\section{Kramers--Langer rate of a biaxial in-plane free layer}

\subsection{Premises and conventions}

A free layer of volume $V$ and saturation magnetization $M_s$ is described by one unit vector $\mathbf m$ and the moment $\mu=M_sV$. The easy axis is $x$, the film normal $z$ is the hard axis, and $y$ is the in-plane axis between them. The energy is
\begin{equation}
E(\mathbf m)=\frac{\mu}{2}\left(-B_k m_x^2+B_d m_z^2\right),\qquad B_k>0,\quad B_d>0 .
\label{eq:energy}
\end{equation}
The minima $\mathbf m=\pm\hat{\mathbf x}$ have energy $-\mu B_k/2$, and the saddles $\mathbf m=\pm\hat{\mathbf y}$ have energy $0$. The barrier in units of $k_BT$ is therefore
\begin{equation}
\Delta=\frac{\mu B_k}{2k_BT}.
\end{equation}
With $\gamma>0$, damping $\alpha>0$ and effective field $\mathbf B=-\mu^{-1}\partial E/\partial\mathbf m=(B_km_x,0,-B_dm_z)$, the noise-free motion obeys
\begin{equation}
\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\dot{\mathbf m}.
\end{equation}
Taking $\mathbf m\times$ of this equation and using $\mathbf m\times(\mathbf m\times\dot{\mathbf m})=-\dot{\mathbf m}$ eliminates $\dot{\mathbf m}$ on the right:
\begin{equation}
\dot{\mathbf m}=-\gamma'\left[\mathbf m\times\mathbf B+\alpha\,\mathbf m\times(\mathbf m\times\mathbf B)\right],\qquad \gamma'=\frac{\gamma}{1+\alpha^2}.
\label{eq:ll}
\end{equation}

Three further premises define the rate problem.
\begin{enumerate}
\item Thermal noise is white and isotropic, with a strength that makes the Boltzmann density stationary.
\item $\mu B_k\gg k_BT$ and $\mu B_d\gg k_BT$, so that quadratic expansions of $E$ suffice at the minima and saddles.
\item The energy lost between successive approaches to a saddle is much larger than $k_BT$. The density on the well side of each saddle region is then taken as the equilibrium density of that well. This places the problem outside the energy-diffusion regime.
\end{enumerate}

\subsection{The loss condition}

From \eqref{eq:ll}, $\dot E=-\mu\mathbf B\cdot\dot{\mathbf m}=-\alpha\gamma'\mu|\mathbf m\times\mathbf B|^2$. To first order in $\alpha$, the loss follows from the undamped path at the saddle energy. There $B_km_x^2=B_dm_z^2$, which describes great circles through $\pm\hat{\mathbf y}$. Let $\chi$ be the angle from $\hat{\mathbf y}$. Then
\begin{equation}
m_x^2=\frac{B_d}{B_k+B_d}\sin^2\chi,\qquad m_z^2=\frac{B_k}{B_k+B_d}\sin^2\chi .
\end{equation}
On this path $\mathbf m\cdot\mathbf B=0$, hence $|\mathbf m\times\mathbf B|=|\mathbf B|=\sqrt{B_kB_d}\,\sin\chi$. Since $|d\chi/dt|=\gamma|\mathbf m\times\mathbf B|$, the loss from one saddle to the other, divided by $k_BT$, is
\begin{equation}
\delta=\frac{\alpha\mu}{k_BT}\int_0^\pi\sqrt{B_kB_d}\,\sin\chi\,d\chi
=\frac{2\alpha\mu\sqrt{B_kB_d}}{k_BT}=4\alpha\Delta\sqrt{\frac{B_d}{B_k}} .
\label{eq:loss}
\end{equation}
For small $\alpha$, the third premise reads $\delta\gg1$.

\subsection{Unstable motion at a saddle}

Near $+\hat{\mathbf y}$ write $\mathbf m\simeq(x,1,z)$ and $\mathbf u=(x,z)^T$. To first order, $\mathbf m\times\mathbf B$ has the $x$ and $z$ components $(-B_dz,-B_kx)$, and $\mathbf m\times(\mathbf m\times\mathbf B)$ has the components $(-B_kx,B_dz)$. Equation \eqref{eq:ll} becomes
\begin{equation}
\dot{\mathbf u}=A\mathbf u,\qquad
A=\gamma'\begin{pmatrix}\alpha B_k&B_d\\ B_k&-\alpha B_d\end{pmatrix}.
\end{equation}
Its trace is $\gamma'\alpha(B_k-B_d)$ and its determinant is $-\gamma'^2(1+\alpha^2)B_kB_d<0$. One eigenvalue is thus positive and the other negative. With $(B_k-B_d)^2+4B_kB_d=(B_k+B_d)^2$, the positive one is
\begin{equation}
\lambda=\frac{\gamma}{2(1+\alpha^2)}\left\{\alpha(B_k-B_d)+\sqrt{\alpha^2(B_k+B_d)^2+4B_kB_d}\right\}.
\label{eq:lambda}
\end{equation}

\subsection{Stationary density and flux}

The Hessian of $E$ at the saddle is $H=\mu\,\mathrm{diag}(-B_k,B_d)$, and the drift is $A\mathbf u=-MH\mathbf u$ with
\begin{equation}
M=\frac{\gamma'}{\mu}\begin{pmatrix}\alpha&-1\\1&\alpha\end{pmatrix}.
\end{equation}
The probability current can be written as
\begin{equation}
\mathbf J=-M\left(P\nabla E+k_BT\nabla P\right),
\label{eq:current}
\end{equation}
which vanishes for $P\propto e^{-E/k_BT}$. The antisymmetric part of $M$ acting on $\nabla P$ has zero divergence, so it leaves the evolution of $P$ unchanged. Its flux through a line is fixed by the values of $P$ at the two ends and vanishes when $P$ vanishes there.

Keep the density stationary by a source in the well at $+\hat{\mathbf x}$ and a sink in the well at $-\hat{\mathbf x}$. Set $P=C e^{-E/k_BT}\xi$, with $\xi\to1$ on the source side and $\xi\to0$ on the sink side. Then $\mathbf J=-k_BT\,C e^{-E/k_BT}M\nabla\xi$, and $\nabla\cdot\mathbf J=0$ gives
\begin{equation}
k_BT\sum_{ij}M_{ij}\partial_i\partial_j\xi-\mathbf u^THM\nabla\xi=0 .
\label{eq:xi}
\end{equation}
Try $\xi=f(s)$ with $s=\mathbf v\cdot\mathbf u$, where $\mathbf v$ satisfies
\begin{equation}
-HM\mathbf v=\lambda\mathbf v .
\label{eq:v}
\end{equation}
Such a vector exists because $HM$ and $MH$ have the same eigenvalues. The first row of \eqref{eq:v} shows that $v_x=0$ would force $v_z=0$, so $\mathbf v=(1,v_z)^T$ may be chosen. Equation \eqref{eq:xi} reduces to
\begin{equation}
\sigma^2f''+s f'=0,\qquad \sigma^2=\frac{k_BT}{\lambda}\,\mathbf v^TM\mathbf v .
\end{equation}
Here $\mathbf v^TM\mathbf v=\gamma'\alpha(1+v_z^2)/\mu>0$, so $\sigma^2>0$ for the positive eigenvalue. The solution with the required limits has
\begin{equation}
f'(s)=\frac{1}{\sqrt{2\pi\sigma^2}}\,e^{-s^2/2\sigma^2}.
\end{equation}
Multiplying \eqref{eq:v} by $H^{-1}$ gives $M\mathbf v=-\lambda H^{-1}\mathbf v$, and hence
\begin{equation}
(M\mathbf v)_x=\frac{\lambda}{\mu B_k},\qquad
\sigma^2=\frac{k_BT}{\mu}\left(\frac1{B_k}-\frac{v_z^2}{B_d}\right).
\label{eq:sigma}
\end{equation}

The escape flux runs towards negative $x$. Through the line $x=0$, where $s=v_zz$, it is
\begin{equation}
\Phi=-\int_{-\infty}^{\infty}J_x\,dz
=\frac{k_BT\,C\lambda}{\mu B_k}\int_{-\infty}^{\infty}
\frac{e^{-\mu B_dz^2/2k_BT-v_z^2z^2/2\sigma^2}}{\sqrt{2\pi\sigma^2}}\,dz .
\end{equation}
The Gaussian integral equals $(\sigma^2\mu B_d/k_BT+v_z^2)^{-1/2}$. By \eqref{eq:sigma}, the bracket is $B_d/B_k-v_z^2+v_z^2=B_d/B_k$. The component $v_z$ cancels, and
\begin{equation}
\Phi=\frac{C\lambda k_BT}{\mu\sqrt{B_kB_d}} .
\label{eq:flux}
\end{equation}

\subsection{Well population and total rate}

Near $+\hat{\mathbf x}$, $m_x^2=1-m_y^2-m_z^2$ turns \eqref{eq:energy} into
\begin{equation}
E=-\frac{\mu B_k}{2}+\frac{\mu}{2}\left[B_km_y^2+(B_k+B_d)m_z^2\right].
\end{equation}
With $\xi=1$, the well contains the population
\begin{equation}
N=C e^{\Delta}\,\frac{2\pi k_BT}{\mu\sqrt{B_k(B_k+B_d)}} .
\label{eq:pop}
\end{equation}
The rate over one saddle is $\Phi/N$. A rotation by $\pi$ about $x$ exchanges the two saddles, keeps the well fixed, and leaves both the energy and the equation of motion unchanged. The two saddles therefore contribute equally, and the total escape rate from one well is
\begin{equation}
\boxed{\;\Gamma=\frac{2\Phi}{N}=\frac{\lambda}{\pi}\sqrt{1+\frac{B_k}{B_d}}\;e^{-\Delta}\;}
\label{eq:rate}
\end{equation}
with $\lambda$ from \eqref{eq:lambda}. Expanding \eqref{eq:lambda} for small damping gives
\begin{equation}
\lambda=\gamma\left[\sqrt{B_kB_d}-\frac{\alpha}{2}(B_d-B_k)\right]+O(\alpha^2).
\end{equation}
For $B_d>B_k$ and within the stated premises, added damping thus lowers the rate at first order, while $\Delta$ is unchanged.

For storage, let $p$ be the probability that the moment is in the wrong well at time $t$, with $p(0)=0$. Both wells have escape rate $\Gamma$, so $\dot p=\Gamma(1-p)-\Gamma p$ and
\begin{equation}
p(t)=\tfrac12\left(1-e^{-2\Gamma t}\right).
\label{eq:error}
\end{equation}

\subsection{Numerical illustration: a model Co/Pt ellipse}

Consider a model Co ellipse with axes of 100 nm and 50 nm and thickness 2 nm, at 300 K. The adjacent Pt layer enters through an added damping. The assumed parameters are a magnetization of 1.2 × 10⁶ A/m, an easy-axis field of 50 mT, a hard-axis field of 1 T, a $g$ factor of 2, a damping of 0.01 without Pt, and a Pt contribution of 0.09. The total damping is $\alpha$ = 0.10, and $\gamma=g\mu_B/\hbar$.

The volume of the elliptical cylinder is 7850 nm$^3$, which gives a barrier ratio $\Delta$ of 56.9. Equation \eqref{eq:loss} gives $\delta$ = 102, so both $\Delta$ and $\delta$ are large compared with one. The growth rate at the saddle is $\lambda$ = 3.17 × 10¹⁰ s$^{-1}$, and \eqref{eq:rate} yields
\begin{center}
$\Gamma$ = 2.04 × 10⁻¹⁵ s$^{-1}$.
\end{center}
After a storage time of 3 × 10⁸ s, equation \eqref{eq:error} gives a probability of 6.12 × 10⁻⁷ that this model bit is found in the wrong well.

How strongly does the Pt contribution to the damping lower the escape rate? The plot shows $\Gamma$ from \eqref{eq:rate} with the full $\lambda$ and with its first-order expansion, for a damping of 0.01 without Pt and with the dimensions, temperature, magnetization, fields and $g$ factor of the model ellipse held fixed. The full rate falls to 0.82 of its value without Pt at the marked contribution, while the first-order line drops increasingly below it as the damping grows.

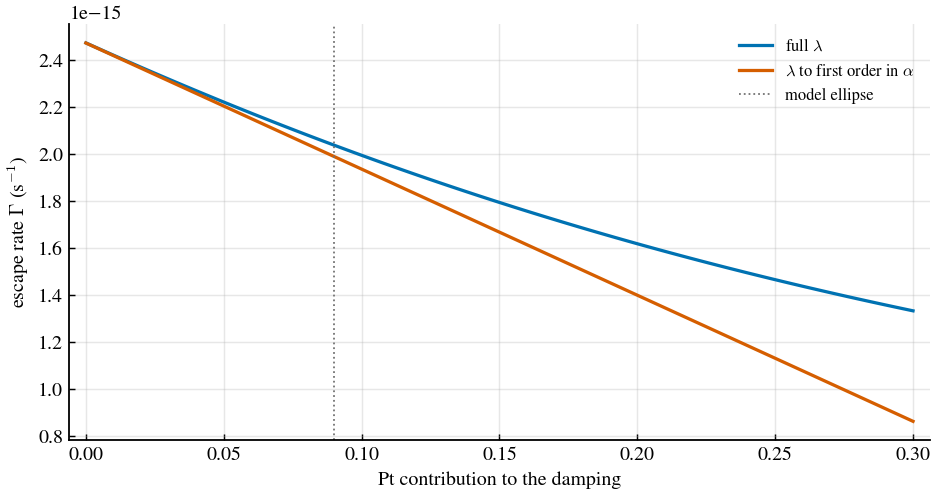

